# Trapped electrons in a magnetic mirror with equal throats

## Problem

The plasma of a model boron trifluoride implanter ion source lies in a static magnetic field along the $z$ axis. The field is weakest at the midplane $z=0$ and rises to the same maximum at two throats, $z=\pm L$. On the axis it follows the assumed profile

$$B(z)=B_{\min}\left[1+(\rho-1)\frac{z^2}{L^2}\right],\qquad |z|\le L,\qquad \rho=\frac{B_{\max}}{B_{\min}}>1 .$$

**Data**

| Quantity | Value |
|---|---|
| Mirror ratio $\rho$ | 1.5 |
| Midplane field $B_{\min}$ (assumed) | 20 mT |
| Distance $L$ from midplane to throat (assumed) | 30 mm |
| Electron density $n$ at the midplane (assumed) | 10¹² cm$^{-3}$ |
| Kinetic energy $E$ of a test electron | 10 eV |
| Pitch angle $\theta_0$ of the test electron at the midplane | 70° |
| Trapped fraction $f'$ required in part (c) | 0.8 |

**Premises.** The electrons are nonrelativistic and do not collide during the motion considered. The electric potential is uniform, so the magnetic force alone acts. Each guiding centre moves along the axis, and the magnetic moment $\mu$ is conserved. At the instant considered, the velocity distribution at the midplane is isotropic.

**Conventions.** The pitch angle $\theta$, between $0$ and $\pi$, is the angle between the electron velocity and the field at the midplane. An electron is trapped if it turns back before either throat. The trapped fraction $f$ is the trapped part of the electron density at the midplane.

**Find**

- (a) the critical pitch angle, the trapped fraction and the trapped density;
- (b) whether the test electron is trapped, and where it turns;
- (c) the mirror ratio and throat field that give the trapped fraction $f'$ at the same $B_{\min}$;
- (d) the share of the one-way electron flux through the midplane that trapped electrons carry, at the original mirror ratio.

## Solution

### Result

An electron is trapped if $\theta_c<\theta<\pi-\theta_c$, where

$$\sin\theta_c=\sqrt{\frac{B_{\min}}{B_{\max}}},\qquad 0<\theta_c<\frac{\pi}{2}.$$

The trapped fraction of the isotropic population is

$$\boxed{f=\cos\theta_c=\sqrt{1-\frac{B_{\min}}{B_{\max}}}}$$

For the stated mirror ratio, $f=$ 0.577.

### Proof

**Motion along the axis.** The magnetic force is perpendicular to the velocity, so it does no work and the speed $v$ is constant. The magnetic moment is

$$\mu=\frac{m v_\perp^2}{2B},$$

with $m$ the electron mass and $v_\perp$ the velocity component perpendicular to the field. At the midplane $v_\perp=v\sin\theta$. Conservation of $\mu$ therefore gives

$$v_\perp^2(z)=v^2\sin^2\theta\,\frac{B(z)}{B_{\min}} .$$

Subtraction from $v^2$ leaves the parallel component:

$$v_\parallel^2(z)=v^2\left[1-\sin^2\theta\,\frac{B(z)}{B_{\min}}\right].$$

**Turning point.** The parallel velocity vanishes where the field equals

$$B_t=\frac{B_{\min}}{\sin^2\theta}.$$

Differentiating the conserved energy $\tfrac12 m v_\parallel^2+\mu B(z)$ with respect to time gives the parallel equation of motion,

$$m\frac{dv_\parallel}{dt}=-\mu\frac{dB}{dz}.$$

The field rises away from the midplane, so this force points back towards it. An electron that reaches $B_t$ at $z\ne0$ thus reverses its motion. An electron with $\theta=\pi/2$ has $B_t=B_{\min}$ and stays at the midplane.

**Trapping condition.** The turning point lies before the throat if $B_t<B_{\max}$, that is, if

$$\sin^2\theta>\frac{B_{\min}}{B_{\max}}=\sin^2\theta_c .$$

The two throats have equal fields, so the same condition holds on both sides. It selects the angles $\theta_c<\theta<\pi-\theta_c$.

**Counting the electrons.** Let $F(v)$ be the isotropic distribution in velocity space. The element of velocity space, integrated over the angle around the field, is $2\pi v^2\sin\theta\,dv\,d\theta$. The density is therefore

$$n=2\pi\int_0^\infty F(v)v^2\,dv\int_0^\pi\sin\theta\,d\theta .$$

For the trapped density the angular limits become $\theta_c$ and $\pi-\theta_c$. Since $\theta_c$ does not depend on $v$, the speed integral cancels in the ratio:

$$f=\frac{\int_{\theta_c}^{\pi-\theta_c}\sin\theta\,d\theta}{\int_0^\pi\sin\theta\,d\theta}
=\frac{2\cos\theta_c}{2}=\sqrt{1-\sin^2\theta_c}
=\sqrt{1-\frac{B_{\min}}{B_{\max}}}.$$

This proves the result. The fraction depends on neither the electron temperature nor the form of $F(v)$.

### (a) Critical angle and trapped density

The throat field is

$B_{\max}=\rho B_{\min}=$ 1.5 × 20 mT = 30 mT.

The critical angle is

$\theta_c=\arcsin\sqrt{1/\rho}=$ 54.7°.

The trapped fraction is

$f=\sqrt{1-1/\rho}=$ 0.577,

and the trapped density at the midplane is

$n_t=fn=$ 0.577 × 10¹² cm$^{-3}$ = 5.77 × 10¹¹ cm$^{-3}$.

The remaining fraction, $1-f=$ 0.423, lies in the two loss cones around the field direction.

### (b) Test electron

The turning field follows from the pitch angle:

$B_t=B_{\min}/\sin^2\theta_0=$ 20 mT / sin²(70°) = 22.6 mT.

This is below $B_{\max}$, so the electron is trapped. Its magnetic moment is

$$\mu=\frac{E\sin^2\theta_0}{B_{\min}},$$

which gives $\mu=$ 7.07 × 10⁻¹⁷ J/T. At the turning point all the kinetic energy is perpendicular, so $\mu B_t=E=$ 10 eV.

Setting $B(z_t)=B_t$ in the assumed profile gives

$$(\rho-1)\frac{z_t^2}{L^2}=\frac{1}{\sin^2\theta_0}-1=\cot^2\theta_0,
\qquad |z_t|=\frac{L\cot\theta_0}{\sqrt{\rho-1}} .$$

With $L=$ 30 mm, the electron turns at $|z_t|=$ 15.4 mm on either side of the midplane. The energy sets $\mu$ but cancels from the turning position.

### (c) Mirror ratio for a required fraction

Squaring $f'=\sqrt{1-1/\rho'}$ and solving for the new ratio $\rho'$ gives

$$\rho'=\frac{1}{1-f'^2}.$$

For $f'=$ 0.8 this is $\rho'=$ 2.78. The throat field must then be

$B'_{\max}=\rho'B_{\min}=$ 2.78 × 20 mT = 55.6 mT.

### (d) Share of the one-way flux

The flux through the midplane towards positive $z$ weights each electron with its parallel velocity $v\cos\theta$, where $0\le\theta<\pi/2$. For a distribution with finite flux, the speed integral again cancels. The trapped share is

$$g=\frac{\int_{\theta_c}^{\pi/2}\cos\theta\sin\theta\,d\theta}{\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta}
=\cos^2\theta_c=1-\frac{B_{\min}}{B_{\max}}=f^2 .$$

At the original mirror ratio, $g=$ 0.333. This is smaller than the density fraction $f=$ 0.577, because trapped electrons have the larger pitch angles and hence the smaller parallel velocities at a given speed.

The density fraction $f$ lies above the flux share $g$ throughout the plotted range of mirror ratios $\rho$. Both are drawn for the isotropic midplane distribution with $B_{\min}$ fixed at 20 mT, and both rise more slowly as $\rho$ grows. The vertical lines mark the original ratio, 1.5, and the ratio $\rho'=$ 2.78 from part (c), at which $f$ reaches 0.8.

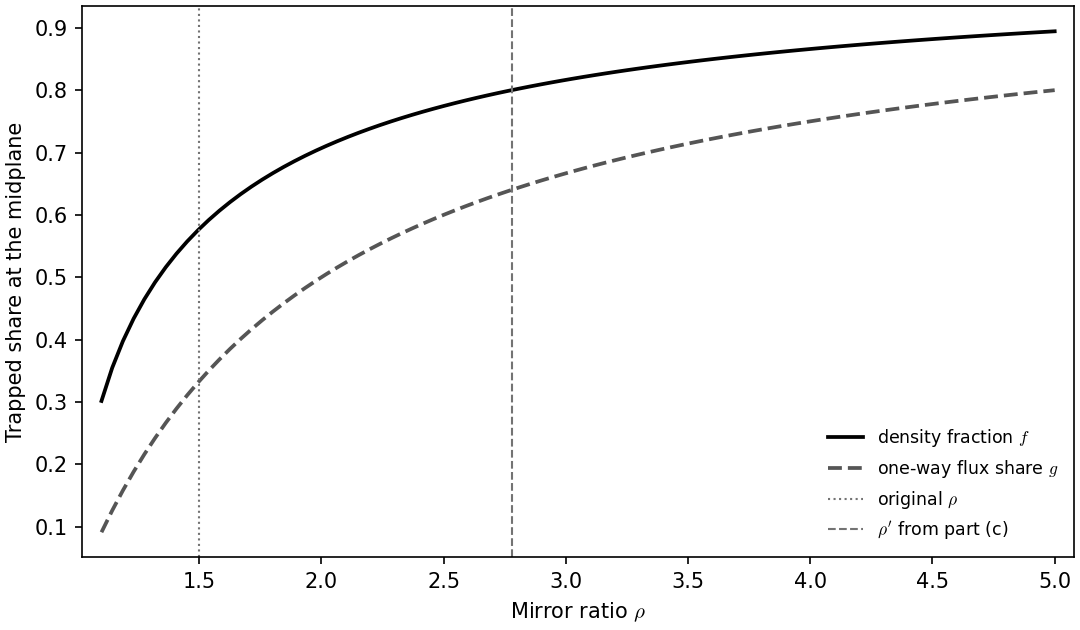

